# Splitting a cleaning volume: comments on the linear partition

**"Iron left after $n$ equal baths: $N_n/N_0=[1+V/(nAK)]^{-n}$."**
$N$ is the iron on the surface per unit area, $C$ the number of iron ions per unit volume of liquid, $A$ the wetted area and $V$ the total volume of dilute HCl. Each dispense of volume $V/n$ arrives free of iron, reaches equilibrium with the surface and is drained completely. Conservation of iron over bath $j$ reads

$$A N_{j-1}=A N_j+\frac{V}{n}\,C_j .$$

No isotherm has been used so far. The linear partition $N=KC$, with $K$ a length, enters at the next step, where $C_j=N_j/K$ turns the balance into $N_{j-1}=rN_j$. Here

$$y=\frac{V}{AK},\qquad x=\frac{y}{n},\qquad r=1+x .$$

The factor $r$ is the same in every bath because $K$ does not depend on $N$. This is the assumption examined below.

**"The residue falls with $n$ toward $e^{-y}$."**
Treat $n$ as continuous. The derivative of $n\ln(1+y/n)$ with respect to $n$ is $\ln(1+x)-x/(1+x)$. It vanishes at $x=0$ and has the slope $x/(1+x)^2>0$, so it is positive for $x>0$. Hence $r^{-n}$ falls as $n$ grows at fixed $V$, and its limit is $e^{-y}$.

**"$N=KC$": where does $K$ come from?**
Take a surface with $N_s$ equivalent sites per unit area. Each site is free, holds one proton or holds one iron ion, and the sites do not interact. With binding constants $b_H$ and $b$, proton concentration $H$ and iron coverage $\theta=N/N_s$, the free fraction $\varphi$ obeys

$$\theta=bC\varphi,\qquad 1-\theta=\varphi(1+b_HH).$$

Division gives the Langmuir isotherm with proton competition:

$$C=\frac{N_s}{K}\,\frac{\theta}{1-\theta},\qquad K=\frac{N_s b}{1+b_H H}.$$

The acid acts through $K$: a larger $H$ lowers $K$ and raises $y$. If $H$ is the same in all baths, so is $K$. The linear law is the limit $\theta\to0$, and $K$ is the slope $dN/dC$ in that limit.

**"Every bath removes the same fraction": what if sites are limited?**
With the Langmuir isotherm the balance becomes

$$\theta_{j-1}=\theta_j+\frac{x\,\theta_j}{1-\theta_j}=r\theta_j+x\theta_j^2+O(\theta_j^3).$$

Insert $\theta_j=r^{-j}(\theta_0-s_j\theta_0^2)$ with $s_0=0$, and compare the terms in $\theta_0^2$:

$$s_j=s_{j-1}+x\,r^{-j-1}.$$

The sum is geometric, and $x=r-1$ cancels its denominator:

$$s_n=x\sum_{j=1}^{n}r^{-j-1}=\frac{1-r^{-n}}{r}.$$

The first correction, at fixed $n$ and $y$, is therefore

$$\boxed{\frac{N_n}{N_0}=r^{-n}\left[1-\theta_0\,\frac{1-r^{-n}}{r}+O(\theta_0^2)\right]}$$

The sign is negative. At a given $N$, the factor $1/(1-\theta)$ puts more iron into the liquid than the linear law does, so each bath removes a larger fraction of the iron it meets. The size of the correction grows with $n$, since $1-r^{-n}$ rises while $r$ falls.

**"How large is it for iron?"**
Consider one face of a model oxidised silicon wafer, 300 mm in diameter, with 5 × 10¹¹ iron ions per cm² at the start and 600 cm³ of dilute HCl in total. The partition length $K$ = 0.2 cm and the site density $N_s$ = 10¹³ cm⁻² are assumed, so the results belong to the model. They give $\theta_0$ = 0.050 and $y$ = 4.24.

The last two columns give the change relative to the linear residue in the same row. The full change comes from solving the Langmuir balance bath by bath, with the root below 1 of $\theta_j^2-(r+\theta_{j-1})\theta_j+\theta_{j-1}=0$.

| Baths $n$ | Linear $N_n/N_0$ | First-order change (%) | Full Langmuir change (%) |
|---|---|---|---|
| 1 | 0.191 | −0.772 | −0.767 |
| 2 | 0.103 | −1.44 | −1.42 |
| 4 | 0.0554 | −2.29 | −2.26 |
| $n\to\infty$ | 0.0143 | −4.93 | −4.81 |

Four baths leave 2.77 × 10¹⁰ cm⁻² by the linear law and 2.71 × 10¹⁰ cm⁻² by the full Langmuir balance. For comparison, going from four baths to five at the same total volume lowers the linear residue by 16.5 %, which is more than the correction at four baths.

**"$e^{-y}$ is the bound": does it survive?**
A bound survives, but its value shifts. The function $(1-\theta)/\theta$ falls with $\theta$, so over one bath

$$\int_{\theta_j}^{\theta_{j-1}}\frac{1-\theta}{\theta}\,d\theta<(\theta_{j-1}-\theta_j)\,\frac{1-\theta_j}{\theta_j}=x .$$

Adding all baths gives

$$\ln\frac{\theta_0}{\theta_n}-(\theta_0-\theta_n)<y .$$

The left side falls as $\theta_n$ rises, so $\theta_n$ stays above the value $\theta_\infty$ that makes the two sides equal. As $n\to\infty$ the drop in each bath tends to zero, the sums converge to the integral, and $\theta_n\to\theta_\infty$:

$$\frac{\theta_\infty}{\theta_0}=\exp\left[-y-(\theta_0-\theta_\infty)\right].$$

This lies below $e^{-y}$. With limited sites and $K$ taken as the low-coverage slope, the linear bound can thus be passed by using enough baths. In the model the bound moves from 0.0143 to 0.0137.

**"Insert the measured $K$": measured at which coverage?**
The sign of the correction depends on the answer. Suppose $K$ is read from a single equilibrium point at the initial loading, as $K_c=N_0/C_0$. The isotherm then gives $K_c=K(1-\theta_0)$, which is smaller than the slope. Write $y_c=V/(AK_c)$ and $r_c=1+y_c/n$. Since $y=y_c(1-\theta_0)$,

$$r^{-n}=r_c^{-n}\left[1+\frac{\theta_0y_c}{r_c}+O(\theta_0^2)\right],$$

and combining this with the boxed result yields

$$\frac{N_n}{N_0}=r_c^{-n}\left[1+\theta_0\,\frac{y_c-1+r_c^{-n}}{r_c}+O(\theta_0^2)\right].$$

The correction is now positive, because $r_c^{-n}>e^{-y_c}>1-y_c$. A partition length read at the starting coverage makes the linear formula promise too clean a surface: $K_c$ fits the starting coverage, while every bath reaches equilibrium at a lower coverage, where fewer sites are taken by iron and $N/C=K(1-\theta)$ is larger.

For the same model wafer $K_c$ = 0.190 cm. With four baths the first-order correction is +8.31 %, and the full Langmuir balance gives +8.77 %. The slope $K$ gave −2.29 % and −2.26 % for the same two quantities. For this wafer, reading $K$ at low coverage thus leaves the linear formula with the smaller error.

The change relative to the linear residue after four baths is plotted against the initial iron density $N_0$, for the same wafer face with 600 cm³ of dilute HCl, $K$ = 0.2 cm and $N_s$ = 10¹³ cm⁻² held fixed, while $K_c$ is read anew at each $N_0$. With the slope $K$ the change is negative and the first-order result stays close to the full Langmuir balance. With $K_c$ it is positive and larger in size, and the full balance rises increasingly above the first-order line as $N_0$ grows.

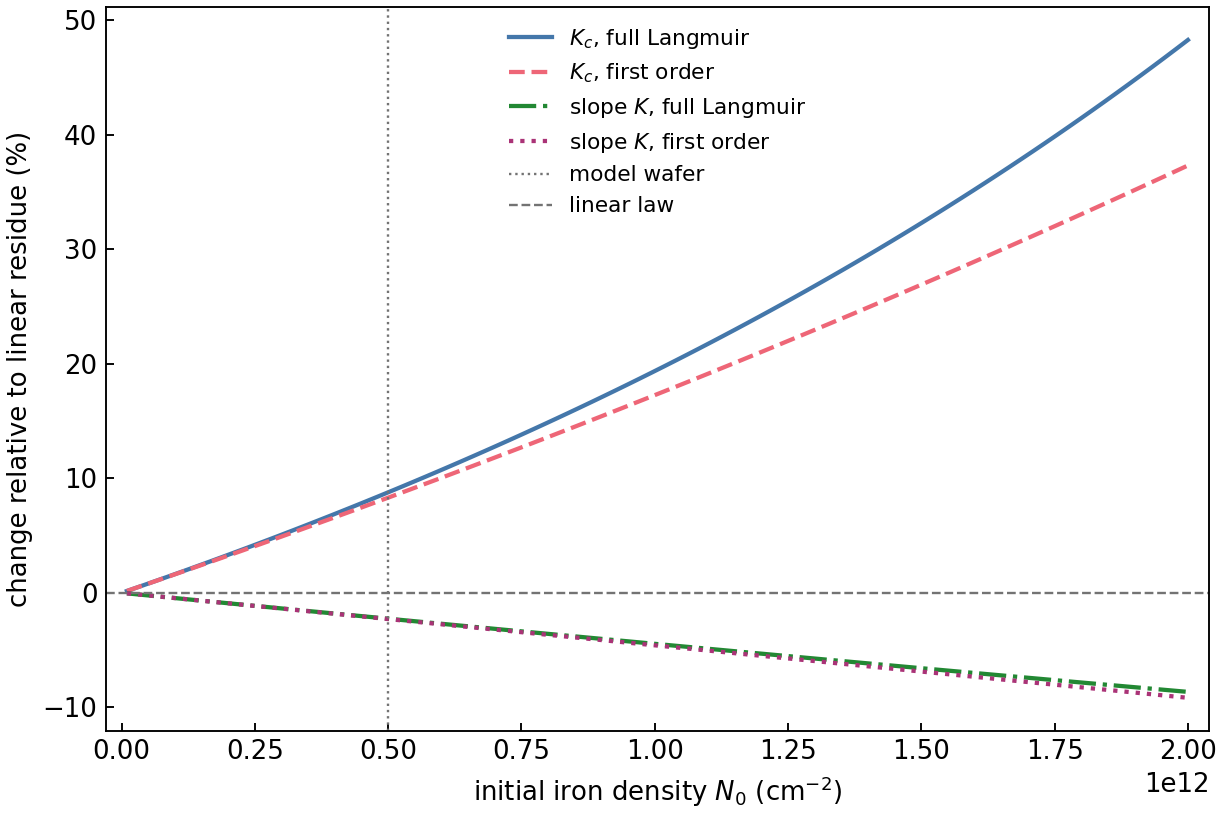

